\textbf{Question.} I model a two-component gas of erbium-167 as a normal, isotropic spin-$1/2$ Fermi liquid at zero temperature. The spin-dependent quasiparticle interaction is
\begin{equation}
N_0 f=F^a\,\boldsymbol\sigma\cdot\boldsymbol\sigma'+H_0\,\frac{3(\boldsymbol\sigma\cdot\mathbf q)(\boldsymbol\sigma'\cdot\mathbf q)-q^2\,\boldsymbol\sigma\cdot\boldsymbol\sigma'}{p_F^2}.
\end{equation}
Here $\boldsymbol\sigma$ are the Pauli matrices, $\mathbf q=\mathbf p-\mathbf p'$, $\mathbf p=p_F\mathbf n$ with $|\mathbf n|=1$, $F^a=\sum_l F_l^aP_l(\mathbf n\cdot\mathbf n')$, and $N_0=m^*p_F/\pi^2\hbar^3$ is the density of states of both components together.

The tensor term averages to zero over $\mathbf n$ and $\mathbf n'$. Does it drop out of the spin susceptibility? Which way, and how far, does the susceptibility move if I switch off, reverse or double $H_0$, change $F_2^a$ or $F_0^a$, or compress the gas?

\bigskip
\textbf{Answer.} The tensor term raises the susceptibility for either sign of $H_0$, because a uniform polarisation can lower its energy by acquiring an $l=2$ part.

\textbf{The coupled response.} Assume an isotropic quasiparticle moment $\mu\boldsymbol\sigma$, free equilibration between the two components, and linear response to a static, uniform field $B\hat{\mathbf z}$ that includes any macroscopic field of the sample. Put $b=\mu B$ and write the distortion of the Fermi surface as $\delta n_{\mathbf p}=\delta(\epsilon_p-\epsilon_F)\,\mathbf u(\mathbf n)\cdot\boldsymbol\sigma$. To second order the grand potential per volume changes by
\begin{equation}\label{eq:omega}
\frac{\delta\Omega}{N_0}=\frac12\langle u^2\rangle+\frac12\big\langle\!\big\langle\mathbf u(\mathbf n)\cdot(F^a+H_0T)\,\mathbf u(\mathbf n')\big\rangle'\big\rangle-b\langle u_z\rangle ,
\end{equation}
where $\langle\ \rangle$ and $\langle\ \rangle'$ average over $\mathbf n$ and $\mathbf n'$. With $Q(\mathbf n)=3\mathbf n\mathbf n^{\mathsf T}-\mathbf 1$, the tensor kernel is
\begin{equation}\label{eq:kernel}
T=Q(\mathbf n)+Q(\mathbf n')-3(\mathbf n\mathbf n'^{\mathsf T}+\mathbf n'\mathbf n^{\mathsf T})+2(\mathbf n\cdot\mathbf n')\,\mathbf 1 .
\end{equation}
Define $\mathbf v=Q\hat{\mathbf z}=3\mathbf n(\mathbf n\cdot\hat{\mathbf z})-\hat{\mathbf z}$. It has $l=2$ and transforms like the vector $\hat{\mathbf z}$ under joint rotations of spin and momentum, so both have total angular momentum $J=1$. Since $\langle Q\rangle=0$, $\langle Q^2\rangle=2\cdot\mathbf 1$, and terms odd in $\mathbf n'$ average to zero,
\begin{equation}
\langle T\hat{\mathbf z}\rangle'=\mathbf v(\mathbf n),\qquad \langle T\mathbf v(\mathbf n')\rangle'=2\hat{\mathbf z},\qquad \langle v^2\rangle=2 .
\end{equation}
By the addition theorem, $F^a$ multiplies a harmonic of order $l$ by $F_l^a/(2l+1)$. The form $\mathbf u=a\hat{\mathbf z}+c\mathbf v$ therefore closes, and with the stiffnesses $A_0=1+F_0^a$ and $A_2=1+F_2^a/5$, Eq.~\eqref{eq:omega} becomes
\begin{equation}\label{eq:form}
\frac{\delta\Omega}{N_0}=\frac12A_0a^2+2H_0ac+A_2c^2-ba .
\end{equation}
Minimising over $c$ gives $c/a=-H_0/A_2$, which lowers the stiffness of $a$ by $2H_0^2/A_2$. The magnetisation is $M=\mu N_0a$, because $\langle\mathbf v\rangle=0$. Minimising over $a$ gives $\chi=M/B$ as
\begin{equation}\label{eq:chi}
\chi=\frac{\chi_0}{1+F_0^a-\dfrac{2H_0^2}{1+F_2^a/5}}=\frac{\chi_0}{A_0(1-\eta)},\qquad \eta=\frac{2H_0^2}{A_0A_2},
\end{equation}
with $\chi_0=\mu^2N_0$. The quadratic part of Eq.~\eqref{eq:form} is positive definite if $A_0>0$, $A_2>0$ and
\begin{equation}\label{eq:stable}
(1+F_0^a)(1+F_2^a/5)>2H_0^2 .
\end{equation}

\textbf{Predictions.} As a reference state assume $F_0^a=-0.5$, $F_2^a=-1$ and $H_0=0.1$, with all other Landau parameters zero. Then $\eta=0.050$. All numbers below belong to this model.

\begin{enumerate}
\item \emph{Switch off $H_0$.} The $l=2$ relaxation disappears, and $\chi$ falls by the fraction $\eta$.
\item \emph{Reverse $H_0$.} The admixture $c$ changes sign, while its energy gain and $\chi$ stay the same.
\item \emph{Double $H_0$.} The gain quadruples, so $\chi$ rises by the fraction $3\eta/(1-4\eta)$, which exceeds $3\eta$.
\item \emph{Raise $F_2^a$ until $A_2$ doubles.} The stiffer $l=2$ mode yields half as much, and $\chi$ falls by the fraction $\eta/(2-\eta)$.
\item \emph{Lower $F_0^a$ until $A_0$ halves.} Both $1/A_0$ and $\eta$ double, so $\chi$ more than doubles, with $c/a$ unchanged.
\item \emph{Double the density $\rho$.} Assume that $m^*$, $F_l^a/N_0$ and $H_0/N_0$ stay fixed. Since $p_F=\hbar(3\pi^2\rho)^{1/3}$, $\chi_0$ and every Landau parameter are multiplied by $\lambda=2^{1/3}$. Here $F_0^a$ and $F_2^a$ are negative, so both stiffnesses fall while $H_0$ grows, and $\chi$ rises by more than the factor $\lambda$.
\end{enumerate}

\textbf{Calculation.} Equation~\eqref{eq:chi} gives the following values, with $\chi_0^{\rm ref}$ taken at the reference density.

\begin{center}
\begin{tabular}{lrrr}
Change & $\chi/\chi_0^{\rm ref}$ & Change of $\chi$ (\%) & $c/a$\\
\hline
reference & $2.11$ & $0$ & $-0.125$\\
$H_0\to0$ & $2$ & $-5.0$ & $0$\\
$H_0\to-H_0$ & $2.11$ & $0$ & $0.125$\\
$H_0\to2H_0$ & $2.50$ & $+18.8$ & $-0.250$\\
$F_2^a\to3.0$ & $2.05$ & $-2.6$ & $-0.0625$\\
$F_0^a\to-0.75$ & $4.44$ & $+111.1$ & $-0.125$\\
$\rho\to2\rho$ & $3.85$ & $+82.7$ & $-0.168$
\end{tabular}
\end{center}

For an absolute scale, assume $m^*$ equals the atomic mass, 167 amu, and take $\rho=10^{14}\ \mathrm{cm^{-3}}$ and $b/h=50$ Hz. The reference polarisation $(\rho_\uparrow-\rho_\downarrow)/\rho=N_0a/\rho$ is then 2.53\%. Doubling the density at fixed $b$ lowers it to 2.31\%, because $\chi$ grows by less than a factor of two.

\textbf{How far can $H_0$ be pushed?} Equation~\eqref{eq:stable} requires $|H_0|<0.447$ at the reference stiffnesses, but the last two terms of Eq.~\eqref{eq:kernel} also act on the $l=1$ distortions $\mathbf u=L\mathbf n$, with $L$ a constant matrix:
\begin{equation}
\langle TL\mathbf n'\rangle'=-\Big[(\operatorname{tr}L)\,\mathbf 1+L^{\mathsf T}-\tfrac23L\Big]\mathbf n .
\end{equation}
For $L$ proportional to the identity, antisymmetric, or symmetric and traceless ($J=0,1,2$), the stiffnesses at $F_1^a=0$ are
\begin{equation}
1-\tfrac{10}{3}H_0,\qquad 1+\tfrac53H_0,\qquad 1-\tfrac13H_0 .
\end{equation}
They are positive for $-3/5<H_0<3/10$. By Eq.~\eqref{eq:kernel}, $T$ annihilates distortions orthogonal to the $l=1$ modes and to the coupled pairs along the three axes. Every row of the table satisfies these bounds and Eq.~\eqref{eq:stable}, and is thus stable against small distortions.

The sign of $H_0$ therefore decides which instability comes first. For increasingly negative $H_0$, the susceptibility diverges at $H_0=-0.447$. For increasingly positive $H_0$, the unpolarised pattern $\mathbf u\propto\mathbf n$ becomes unstable at $H_0=3/10$, where $\chi$ has the finite value $3.64\,\chi_0$.

The susceptibility rises symmetrically on both sides of $H_0=0$, but it climbs towards the divergence only on the negative side, because the $l=1$ instability at $H_0=3/10$ ends the stable range on the positive side. The curves show Eq.~\eqref{eq:chi} at fixed density and $F_0^a=-0.5$, for the reference value $F_2^a=-1$ and for $F_2^a=3.0$. The second choice doubles $A_2$ and keeps $\chi$ closer to its value $\chi_0/A_0$ without the tensor term.

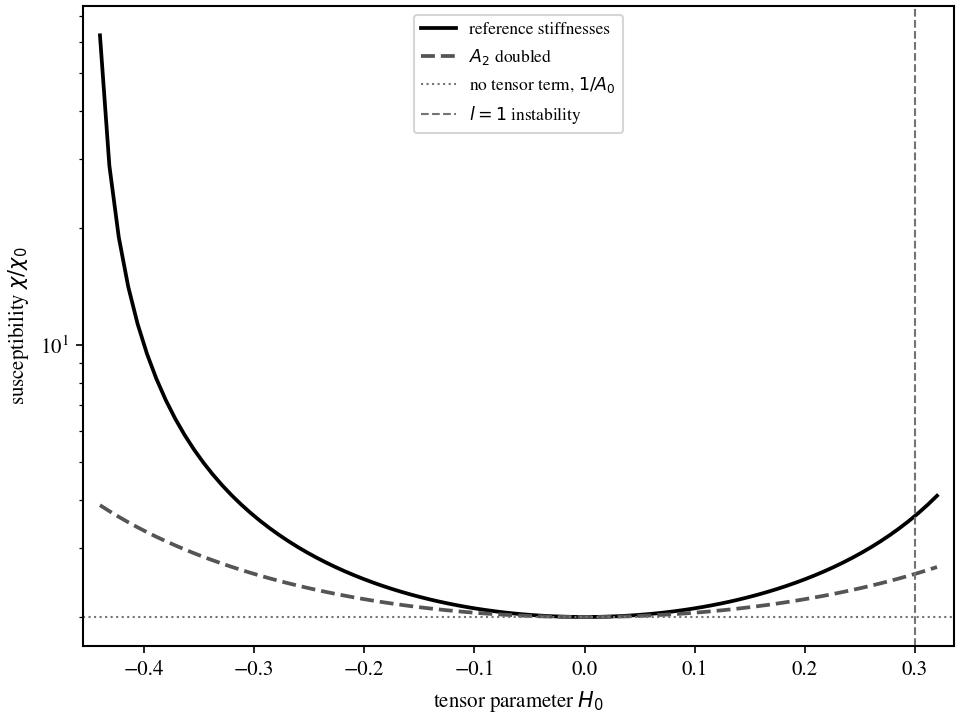

